# Ortho and para levels of a bent XY₂ molecule

**Student:** For H₂O I am told that levels with odd $K_a+K_c+v_3$ have nuclear-spin weight 3 and even ones weight 1. For NH₂ I am told the reverse. Both contain two protons. How can one Pauli principle give opposite rules?

**Lecturer:** The principle constrains the whole wavefunction, electrons included. Start from four premises.

1. The molecule is bent, with $C_{2v}$ equilibrium geometry and two identical nuclei Y of spin $I$. Exchanging their positions and spins multiplies the total wavefunction by $(-1)^{2I}$.
2. The wavefunction is a product $\psi_{\rm el}\psi_{\rm vib}\psi_{\rm rot}\psi_{\rm ns}$. Its factors describe an orbitally nondegenerate Born–Oppenheimer state, three harmonic vibrations, a rigid rotor and the two Y spins.
3. All spins are quantised along laboratory axes, and their orientations do not affect the energy. The electron spin and the spin of X then give every level the same degeneracy factor, which I omit.
4. The rotational angular momentum $\mathbf N$, in units of $\hbar$, has integer quantum number $N$. The principal axes $a,b,c$ are named so that the rotational constants, taken as energies, obey $A>B>C$. Each is $\hbar^2/2\mathcal I$, with $\mathcal I$ the corresponding moment of inertia.

## What exchange does

**Student:** Exchange swaps two labels. Why should a rotation come into it?

**Lecturer:** Because the labels define the molecular axes. Let $\mathbf u_1,\mathbf u_2$ be unit vectors from X to the two Y nuclei, $r_1,r_2$ the bond lengths and $\theta$ the bond angle. With the origin at the nuclear centre of mass, choose

$$\mathbf e_z\propto\mathbf u_1+\mathbf u_2,\qquad \mathbf e_y\propto\mathbf u_1-\mathbf u_2,\qquad \mathbf e_x=\mathbf e_y\times\mathbf e_z .$$

Exchange keeps $\mathbf e_z$ and reverses $\mathbf e_y$ and $\mathbf e_x$. It therefore turns the frame by $\pi$ about $z$, the $C_2$ axis, and interchanges $r_1$ and $r_2$.

**Student:** And is $z$ the $a$, $b$ or $c$ axis?

**Lecturer:** Put $r_1=r_2=r$ and $M=m_X+2m_Y$. The centre of mass lies $2m_Yr\cos(\theta/2)/M$ from X along the bisector. Summing mass times squared distance from each axis gives

$$\mathcal I_z=2m_Yr^2\sin^2\frac\theta2,\qquad \mathcal I_y=\frac{2m_Xm_Y}{M}r^2\cos^2\frac\theta2,\qquad \mathcal I_x=\mathcal I_y+\mathcal I_z. \tag{1}$$

The largest moment is $\mathcal I_x$, so $x$ is $c$. The $C_2$ axis is $b$ if $\tan^2(\theta/2)>m_X/M$, and $a$ if the inequality is reversed.

## The three spatial signs

**Lecturer:** The rotor Hamiltonian is

$$H=AN_a^2+BN_b^2+CN_c^2 .$$

A half-turn $R_q=e^{i\pi N_q}$ about a principal axis $q$ reverses two components of $\mathbf N$, so it commutes with $H$. For integer $N$ the three half-turns commute, square to one and satisfy $R_b=R_aR_c$. Each rotor state can thus be given a definite sign under each of them.

**Student:** But an asymmetric top has no conserved projection on its axes. How can $K_a$ and $K_c$ fix a sign?

**Lecturer:** They are defined by limits. Lower $B$ to $C$, and $H$ becomes $C\mathbf N^2+(A-C)N_a^2$. There the state has a definite $|N_a|$, called $K_a$. Both projections $\pm K_a$ give $R_a=(-1)^{K_a}$. Raise $B$ to $A$, and $H$ becomes $A\mathbf N^2-(A-C)N_c^2$, which defines $K_c$ and gives $R_c=(-1)^{K_c}$.

An eigenvalue restricted to $\pm1$ cannot change while we follow a state continuously in $B$. Both signs therefore hold for the asymmetric level $N_{K_aK_c}$, and

$$R_a=(-1)^{K_a},\qquad R_b=(-1)^{K_a+K_c}. \tag{2}$$

**Student:** Why does just one of the three vibrations appear in the rule?

**Lecturer:** The vibrational Hamiltonian is unchanged by $r_1\leftrightarrow r_2$, so its normal coordinates can be taken even or odd. Two of them, $Q_1$ and $Q_2$, are built from the changes in $r_1+r_2$ and $\theta$, and are even. The antisymmetric stretch $Q_3\propto r_1-r_2$ is odd. An oscillator function with $v_3$ quanta is an even Gaussian times a Hermite polynomial of parity $(-1)^{v_3}$. Hence $\psi_{\rm vib}$ acquires the factor $(-1)^{v_3}$.

**Student:** Then we are finished. Swapping nuclei moves no electron.

**Lecturer:** It moves none in the laboratory. But $\psi_{\rm el}$ is written in the molecular frame, where each electron's coordinates change from $(x,y,z)$ to $(-x,-y,z)$. At a symmetric geometry this is the point-group operation $C_2$. It multiplies $\psi_{\rm el}$ by the character

$$\chi=+1\ \text{ for } A_1,A_2,\qquad \chi=-1\ \text{ for } B_1,B_2 .$$

For instance, a $p_x$ orbital on X has symmetry $B_1$ in our axes. Its positive lobe points along $\mathbf e_x$, and renumbering the nuclei reverses $\mathbf e_x$.

For unequal bonds, the operation maps the electronic Hamiltonian onto the one with the bonds interchanged. A real, nondegenerate eigenfunction goes into plus or minus its counterpart. With $\psi_{\rm el}$ chosen continuous in the geometry, that sign stays $\chi$.

**Student:** NH₂ is a doublet. Shouldn't a half-turn of a spin $\tfrac12$ produce a factor $\pm i$?

**Lecturer:** By premise 3 the electron spin refers to laboratory axes, which have not turned. Collecting the three factors, exchange multiplies the spatial function by

$$\eta=\begin{cases}\chi\,(-1)^{K_a+K_c+v_3}, & C_2\text{ along } b,\\ \chi\,(-1)^{K_a+v_3}, & C_2\text{ along } a.\end{cases} \tag{3}$$

The factor after $\chi$ belongs to the rovibrational function. With $C_2$ along $a$, the parity of $K_a$ decides within a given electronic and vibrational state.

## The weights

**Student:** So far that is a sign. Where do 3 and 1 come from?

**Lecturer:** The two nuclei have $(2I+1)^2$ product spin states. The $2I+1$ states with equal projections are symmetric. Each of the $I(2I+1)$ unordered pairs of different projections gives one symmetric and one antisymmetric combination. That makes $(I+1)(2I+1)$ symmetric states, called *ortho*, and $I(2I+1)$ antisymmetric states, called *para*.

By premise 1, $\eta$ times the spin sign must equal $(-1)^{2I}$. A level is therefore ortho when $\eta=(-1)^{2I}$ and para otherwise. Its weight is

$$g=\tfrac12(2I+1)\left[2I+1+(-1)^{2I}\eta\right]. \tag{4}$$

Take $I=\tfrac12$ for H and $I=1$ for D, with $C_2$ along $b$. Take water in a totally symmetric electronic state and NH₂ in its state $\tilde X\,{}^2B_1$. Equations (3) and (4) give:

| Molecule | $\chi$ | $K_a+K_c+v_3$ even | $K_a+K_c+v_3$ odd |
|---|---|---|---|
| H₂O | $+1$ | 1 (para) | 3 (ortho) |
| D₂O | $+1$ | 6 (ortho) | 3 (para) |
| NH₂ | $-1$ | 3 (ortho) | 1 (para) |

Relative to H₂O, the assignment is reversed in D₂O because its nuclei are bosons, and in NH₂ because its electronic function is odd under $C_2$.

## The ortho–para ratio

**Student:** A spin-independent Hamiltonian cannot turn ortho into para. Why should their ratio depend on temperature?

**Lecturer:** That needs a fifth premise: weak contact with a bath at temperature $T$ equilibrates the nuclear spin states without shifting the levels. I also restrict the populations to the vibrational ground state. Define

$$Z_{\rm even}=\sum_{K_a+K_c\ \rm even}(2N+1)e^{-E/k_BT},$$

and $Z_{\rm odd}$ likewise. Here $E$ is the rotor energy and $2N+1$ counts laboratory orientations.

To find the energies, use states of projection $K$ on $b$. The angular-momentum ladder operators give, with a suitable choice of phases,

$$H_{K,K}=\tfrac12(A+C)\left[N(N+1)-K^2\right]+BK^2,$$

$$H_{K+2,K}=\tfrac14(A-C)\sqrt{[N(N+1)-K(K+1)]\,[N(N+1)-(K+1)(K+2)]}.$$

The matrix is real and symmetric, and since $R_b=(-1)^K$, its even-$K$ and odd-$K$ blocks contain the even and odd levels respectively. For $N=0$ the energy is zero. For $N=1$, the state $K=0$ has energy $A+C$. The pair $K=\pm1$ has diagonal elements $\tfrac12(A+C)+B$ and coupling $\tfrac12(A-C)$, giving $B+C$ and $A+B$.

**Student:** Couldn't an odd level of higher $N$ fall below $B+C$?

**Lecturer:** The operator $H-C\mathbf N^2=(A-C)N_a^2+(B-C)N_b^2$ has no negative eigenvalue, so $E\ge CN(N+1)$. Equation (1) gives $1/C=1/A+1/B<2/B$, hence $B<2C$. Every level with $N\ge2$ thus lies at or above $6C$, which exceeds $B+C$.

As $T\to0$, then, $Z_{\rm even}\to1$ and $Z_{\rm odd}\simeq3e^{-(B+C)/k_BT}$. The ortho–para ratios, each with its own molecule's constants, are

$$\rho_{\rm H_2O}=\frac{3Z_{\rm odd}}{Z_{\rm even}}\simeq9\,e^{-(B+C)/k_BT},\qquad \rho_{\rm NH_2}=\frac{3Z_{\rm even}}{Z_{\rm odd}}\simeq e^{+(B+C)/k_BT}. \tag{5}$$

**Student:** Where did the 9 go in NH₂?

**Lecturer:** In water, the spin weight 3 multiplies the orientational degeneracy 3 of the lowest odd level. In NH₂ that level is para, so its degeneracy stands in the denominator and cancels the spin weight.

## A numerical illustration

**Student:** Show me how close the limiting form comes at a finite temperature.

**Lecturer:** Take a rigid model of NH₂ with $\chi=-1$, an assumed bond length of 1.0 Å and an assumed angle of 105°. The given masses are 14.003 amu for N and 1.008 amu for H. Then $\tan^2(\theta/2)$ is 1.70, which exceeds $m_X/M$, 0.874, so the $C_2$ axis is $b$. From (1), the model's $A$, $B$ and $C$, divided by $hc$, are 25.8, 13.3 and 8.77 cm⁻¹.

For $N=2$, form sums and differences of the states $\pm K$. Three combinations are already eigenstates. The remaining block has diagonal elements $3(A+C)$ and $A+4B+C$ and coupling $\sqrt3(A-C)$. Its eigenvalues are $2(A+B+C)\pm\Delta$, with

$$\Delta=\sqrt{(A+C-2B)^2+3(A-C)^2}.$$

The limits $B\to C$ and $B\to A$ supply the labels:

| Level | $E$ | $E/hc$ (cm⁻¹) | Weight in NH₂ |
|---|---|---|---|
| $0_{00}$ | $0$ | 0 | 3 |
| $1_{01}$ | $B+C$ | 22.1 | 1 |
| $1_{11}$ | $A+C$ | 34.6 | 3 |
| $1_{10}$ | $A+B$ | 39.1 | 1 |
| $2_{02}$ | $2(A+B+C)-\Delta$ | 65.2 | 3 |
| $2_{12}$ | $A+B+4C$ | 74.2 | 1 |
| $2_{11}$ | $A+4B+C$ | 87.7 | 3 |
| $2_{21}$ | $4\cdot A+B+C$ | 125 | 1 |
| $2_{20}$ | $2(A+B+C)+\Delta$ | 126 | 3 |

At 10 K these levels give 1.021 for $Z_{\rm even}$ and 0.1365 for $Z_{\rm odd}$. The model's ortho–para ratio is **22.4**, while the limiting form in (5) gives 23.9.

**Student:** You dropped every level above $N=2$.

**Lecturer:** Each $N$ has $2N+1$ levels, all with $E\ge CN(N+1)$. The omitted terms therefore total at most

$$\delta=\sum_{N\ge3}(2N+1)^2e^{-CN(N+1)/k_BT}.$$

Since $Z_{\rm odd}$ is the smaller sum, they change the ratio by a fraction of at most $\delta/Z_{\rm odd}$, which is 9.5 × 10⁻⁵.

**Student:** And if I had forgotten the electronic sign?

**Lecturer:** The same energies with $\chi=+1$ give a ratio of 0.401. You would have found a gas that is mostly para, whereas the $B_1$ state makes the lowest level ortho and gives this model an ortho fraction of 95.7 percent.

The two signs drive the ratio in opposite directions as the gas cools, towards pure ortho for $\chi=-1$ and pure para for $\chi=+1$, while on warming both ratios approach the spin-weight ratio 3. The curves show $\rho$ against $T$ from the levels with $N\le2$, with the bond length held at 1.0 Å and the angle at 105°. Each merges with its limiting form in (5) at low temperature.

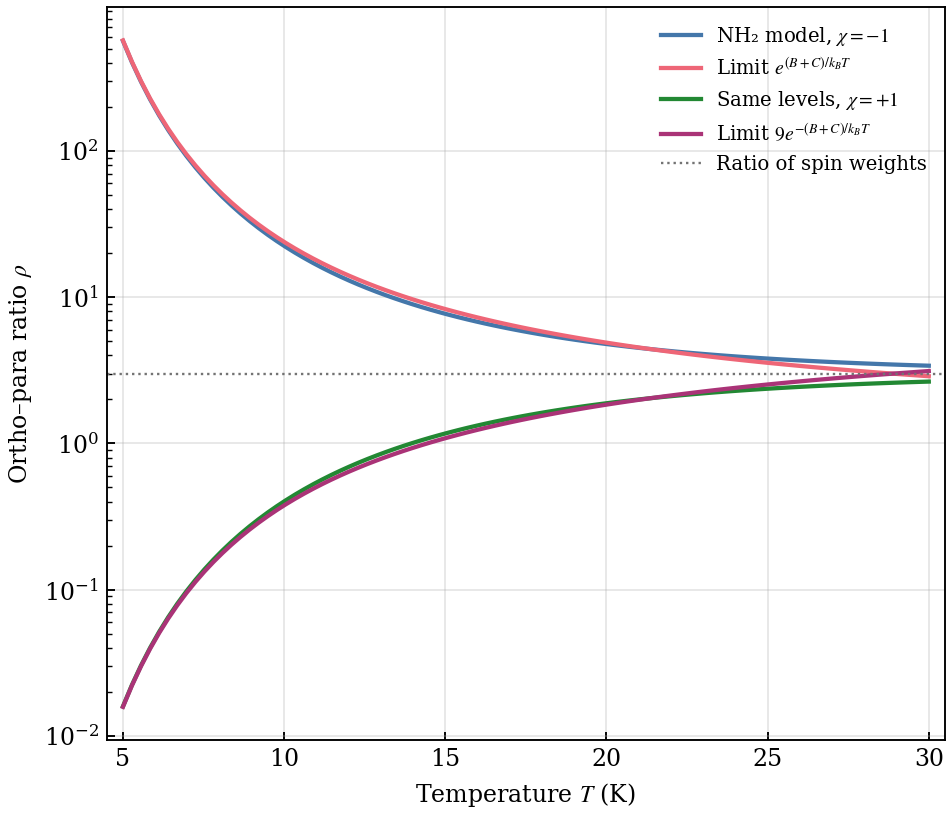

